# Volatility cusp at the decomposition of a noble-metal halide: platinum in fluorine

**The result.** Let a metal M stand in a gas whose partial pressure $p_X$ of X$_2$ is held fixed. Below a temperature $T_d$ the stable condensed phase is a halide MX$_m$, above it the metal. The volatile product is the gas MX$_n$, with partial pressure $p_g$. On passing from halide to metal at $T_d$, $p_g$ is continuous and its logarithmic slope jumps by

$$\left(\frac{\partial\ln p_g}{\partial T}\right)_{\text{metal}}-\left(\frac{\partial\ln p_g}{\partial T}\right)_{\text{halide}}=\frac{H_c}{RT_d^2}.$$

Here $H_c$ is the enthalpy of formation of one mole of condensed MX$_m$ from the metal and X$_2$ gas at $T_d$. If forming MX$_n$ gas from the metal is exothermic and forming it from the condensed halide is endothermic, $p_g$ has a maximum at $T_d$, with a corner instead of a rounded top. For $m=n$ the second reaction is plain vaporisation of the halide.

## Comment 1: the symbols and the premises

Write $p^\circ$ for the standard pressure and

$$u=\ln\frac{p_X}{p^\circ},\qquad \varphi=\ln\frac{p_g}{p^\circ}.$$

Three reactions occur, with all enthalpies per mole of M:

| Reaction | Enthalpy |
|---|---|
| M + $\tfrac m2$ X$_2$ → MX$_m$ (condensed) | $H_c$ |
| M + $\tfrac n2$ X$_2$ → MX$_n$ (gas) | $H_g$ |
| MX$_m$ (condensed) + $\tfrac{n-m}2$ X$_2$ → MX$_n$ (gas) | $L$ |

The third reaction is the second minus the first, so Hess's law gives $L=H_g-H_c$.

The premises are these. X$_2$ and MX$_n$ are ideal gases. Metal and halide are pure, and their chemical potentials depend on temperature alone. MX$_m$ is the one condensed halide considered, with $0<m\le n$. Gas and stable condensed phase are in equilibrium, and near $T_d$ no other phase change occurs.

## Comment 2: why there is a sharp temperature at all

Metal, halide and gas are three phases made from the two components M and X. The phase rule leaves $2-3+2=1$ degree of freedom. Fixing $p_X$ uses it up, so the two condensed phases coexist at one temperature $T_d$, not over an interval.

"Fixed $p_X$" means the partial pressure of X$_2$ molecules. If some X$_2$ dissociates into atoms while $p_X$ is held, the three equilibria above are unchanged, because they contain no pressure of atoms.

## Comment 3: first derivation, from standard Gibbs energies

Let $G_c(T)$ and $G_g(T)$ be the standard Gibbs energies of the first two reactions. Over the metal, the law of mass action reads

$$\varphi_M=\frac n2\,u-\frac{G_g}{RT}.$$

Over the halide it reads

$$\varphi_h=\frac{n-m}2\,u-\frac{G_g-G_c}{RT}.$$

The Gibbs–Helmholtz equation, $d(G/T)/dT=-H/T^2$, turns each into a slope at constant $u$:

$$\frac{\partial\varphi_M}{\partial T}=\frac{H_g}{RT^2},\qquad \frac{\partial\varphi_h}{\partial T}=\frac{H_g-H_c}{RT^2}=\frac{L}{RT^2}.$$

Their difference is $H_c/(RT^2)$. It remains to show that the curves meet at $T_d$ and that the halide lies on the cold side. Subtract the two mass-action laws:

$$D(T)=\varphi_h-\varphi_M=\frac{G_c}{RT}-\frac m2\,u.$$

The Gibbs energy of forming the halide at the actual pressure $p_X$ is $G_c-\tfrac m2RTu=RT\,D$. So the halide is stable where $D<0$, the metal is stable where $D>0$, and at $T_d$ the two pressures agree. In each region the stable phase is the one with the lower $p_g$:

$$\varphi=\min(\varphi_h,\varphi_M).$$

Moreover $dD/dT=-H_c/(RT^2)$. For $H_c<0$ this is positive, so $D$ passes from negative to positive on heating: halide first, metal after. This proves the jump.

For the maximum, suppose $L>0$ and $H_g<0$. Then $H_c=H_g-L<0$, so the order of the phases needs no separate assumption. The slope is positive up to $T_d$ and negative beyond it. Hence $p_g$ is largest at $T_d$ within any temperature interval around $T_d$ on which both signs persist.

## Comment 4: second derivation, from continuity along the coexistence line

This route uses no standard Gibbs energies. It views $\varphi$ as a surface over the plane of $T$ and $u$, made of two sheets that join along the coexistence line $u=u_d(T)$.

**Joining of the sheets.** On the line, metal and halide are in equilibrium with each other and with X$_2$. They therefore assign the same chemical potential to M, hence the same potential to MX$_n$ gas, hence the same $\varphi$. Differentiate $\varphi_M(T,u_d(T))=\varphi_h(T,u_d(T))$ along the line. With square brackets for "metal minus halide",

$$\left[\frac{\partial\varphi}{\partial T}\right]=-\left[\frac{\partial\varphi}{\partial u}\right]\frac{du_d}{dT}.$$

**The slope across the line.** At constant temperature the potentials of the condensed phases are constant, and those of the gases change by $RT\,d\varphi$ and $RT\,du$. Equilibrium over the metal then requires $d\varphi=\tfrac n2\,du$, and over the halide $d\varphi=\tfrac{n-m}2\,du$. So

$$\left[\frac{\partial\varphi}{\partial u}\right]=\frac m2.$$

**The slope of the line.** Let $s_M$, $s_c$ and $s_X$ be the molar entropies of metal, halide and X$_2$, the last at its actual pressure. On the line $\mu_c=\mu_M+\tfrac m2\mu_X$. Its differential is

$$-s_c\,dT=-s_M\,dT+\frac m2\left(-s_X\,dT+RT\,du_d\right).$$

Solving for the derivative,

$$\frac{du_d}{dT}=\frac{2}{m}\,\frac{s_M+\tfrac m2s_X-s_c}{RT}.$$

The numerator is the entropy of decomposition. At equilibrium, $T$ times this entropy equals the enthalpy of decomposition, $-H_c$. Thus

$$\frac{du_d}{dT}=-\frac{2H_c}{mRT^2}.$$

**The jump.** Insert both factors:

$$\left[\frac{\partial\varphi}{\partial T}\right]=-\frac m2\left(-\frac{2H_c}{mRT_d^2}\right)=\frac{H_c}{RT_d^2}.$$

The factor $m$ has cancelled, as $n$ did in the difference of the slopes across the line.

**The maximum.** Apply the same differential to gas over halide at constant $p_X$. With $s_g$ the entropy of MX$_n$ at its actual pressure,

$$-s_g\,dT+RT\,d\varphi_h=-s_c\,dT-\frac{n-m}2\,s_X\,dT.$$

The resulting entropy of reaction, multiplied by $T$, is $L$, so the slope on the halide side is $L/(RT^2)$. Adding the jump gives $(L+H_c)/(RT_d^2)=H_g/(RT_d^2)$ on the metal side. If $L>0$ and $H_g<0$, then $H_c<0$. The line $u_d(T)$ therefore rises with temperature. At fixed $u$, a point colder than $T_d$ lies above the line, on the side of higher $p_X$, where the halide is stable because its formation consumes X$_2$. So the positive slope belongs to the cold side, the negative slope to the hot side, and the corner is a maximum.

## Comment 5: a jump is not yet a maximum

With $H_c<0$ the slope decreases at $T_d$ in every case. A minimum at the corner is therefore impossible. The signs of $L$ and $H_g=L+H_c$ leave three cases when neither is zero:

| $L$ | $H_g$ | Shape at $T_d$ on heating |
|---|---|---|
| positive | negative | rise, then fall: maximum |
| positive | positive | rise, then slower rise |
| negative | negative | fall, then steeper fall |

The fourth combination, $L<0$ with $H_g>0$, would need $H_c>0$.

## Comment 6: which enthalpy goes into the jump

$H_c$ is taken at $T_d$, not at the temperature $T_0$ of a table. If the heat-capacity change $C$ of the formation reaction is constant between the two,

$$H_c(T_d)=H_c(T_0)+C\,(T_d-T_0).$$

No separate term in $C$ appears in the slope: the contributions of $C$ to enthalpy and entropy are already combined by the Gibbs–Helmholtz equation.

## Comment 7: the same corner on a plot against 1/T

Since $d(1/T)=-dT/T^2$, the slopes of $\varphi$ against $1/T$ are $-H_g/R$ over the metal and $-L/R$ over the halide. Metal minus halide is now $-H_c/R$, which is positive for $H_c<0$. The sign has changed because the axis is reversed: the metal now lies on the left. A maximum remains a maximum.

## Comment 8: numbers for a platinum–fluorine model

Take M = Pt, X = F and the gas PtF$_6$, so $n=6$. The model assumes PtF$_4$ as its one condensed fluoride, so $m=4$. Its reaction enthalpies and standard entropies are assumed and constant:

| Quantity | Assumed value |
|---|---|
| $H_c$ | −500 kJ/mol |
| $H_g$ | −400 kJ/mol |
| $S_c$ | −300 J/(mol K) |
| $S_g$ | −280 J/(mol K) |

The results are therefore the model's, not measured properties of platinum. The standard pressure is 100000 Pa.

With $G_c=H_c-TS_c$, the condition $D=0$ gives

$$T_d=\frac{H_c}{S_c+\tfrac m2R\,u}.$$

At a fluorine pressure of 1000 Pa this is 1330 K, and the PtF$_6$ pressure at the corner is 1.29 Pa. The reaction enthalpy on the halide side is $L=$ 100 kJ/mol, so both conditions for a maximum hold. The slopes of $\ln p_g$ are:

| Side of $T_d$ | Slope in 1/K |
|---|---|
| halide | 0.00682 |
| metal | −0.0273 |
| metal minus halide | −0.0341 |

At 100 K below $T_d$ the equilibrium pressure is 0.617 Pa, and at 100 K above it is 0.102 Pa. Both are below the corner value.

The rule $\varphi=\min(\varphi_h,\varphi_M)$ of Comment 3 is illustrated by plotting the model's PtF$_6$ pressure over the halide and over the metal against temperature, each continued through $T_d$, with the fluorine pressure held at 1000 Pa. The equilibrium pressure follows the lower curve: it rises along the halide branch up to the crossing at $T_d$ and falls more steeply along the metal branch beyond it, which makes the corner a maximum.

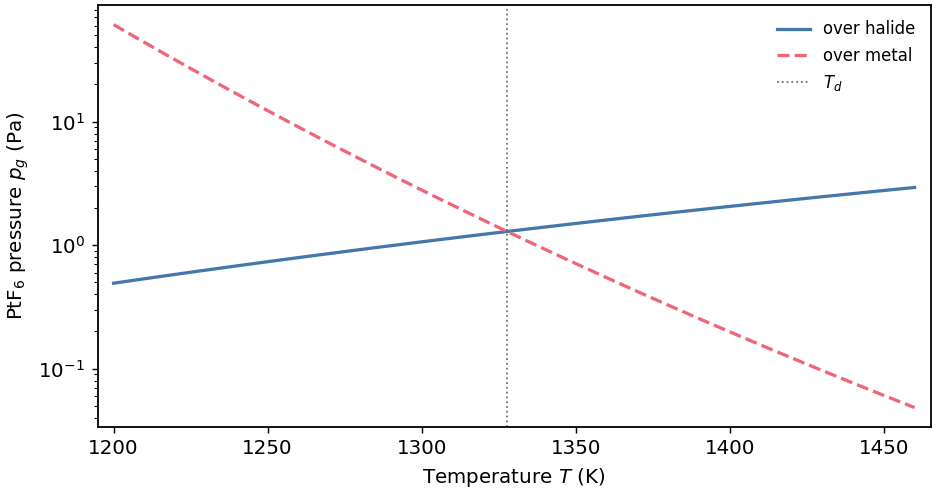

## Comment 9: where the corner goes when the fluorine pressure changes

Follow the corner along the coexistence line. Over the metal the total derivative is

$$\frac{d\varphi}{dT}=\frac{H_g}{RT^2}+\frac n2\,\frac{du_d}{dT}=\frac{H_g-\tfrac nmH_c}{RT^2}.$$

The halide sheet gives the same expression, as continuity demands. The numerator equals $L-\tfrac{n-m}{m}H_c$. For $L>0$, $H_c<0$ and $n\ge m$ it is positive. Raising $p_X$ therefore moves the maximum to higher temperature and higher $p_g$. For $m=n$ the numerator is $L$, and the corner travels along the vapour-pressure curve of the halide.

For the model:

| F$_2$ pressure (Pa) | $T_d$ (K) | PtF$_6$ pressure at the corner (Pa) |
|---|---|---|
| 100 | 1210 | 0.0514 |
| 1000 | 1330 | 1.29 |
| 10000 | 1480 | 32.4 |

## Comment 10: pressure or concentration

The amount of metal carried per volume of saturated gas is $c=p_g/(RT)$ when MX$_n$ is the one gaseous species containing M. Its logarithmic slope is that of $p_g$ minus $1/T$. The subtraction is equal on both sides, so the jump is still $H_c/(RT_d^2)$. The condition for a maximum of $c$ becomes $L>RT_d$ on the halide side and $H_g<RT_d$ on the metal side. In the model $RT_d$ is 11.0 kJ/mol, which is less than $L$, so pressure and concentration peak at the same temperature.

## Comment 11: what each route assumes

Both routes use the premises of Comment 1: ideal gases, pure condensed phases with potentials that depend on temperature alone, one condensed halide, and equilibrium.

**The first route** needs standard Gibbs energies for two reactions that are differentiable in temperature, continued through $T_d$ so that both branches exist there. It stays at one value of $p_X$. It yields each slope separately, and the jump as their difference.

**The second route** needs coexistence at neighbouring values of $p_X$ too, because it differentiates along the line. It uses the stoichiometric numbers, continuity of $p_g$, and the equality of $T$ times the reaction entropy with the reaction enthalpy at equilibrium. It yields the jump from the decomposition equilibrium, without $H_g$ or $L$. To decide whether the corner is a maximum it needs one of these two enthalpies in addition.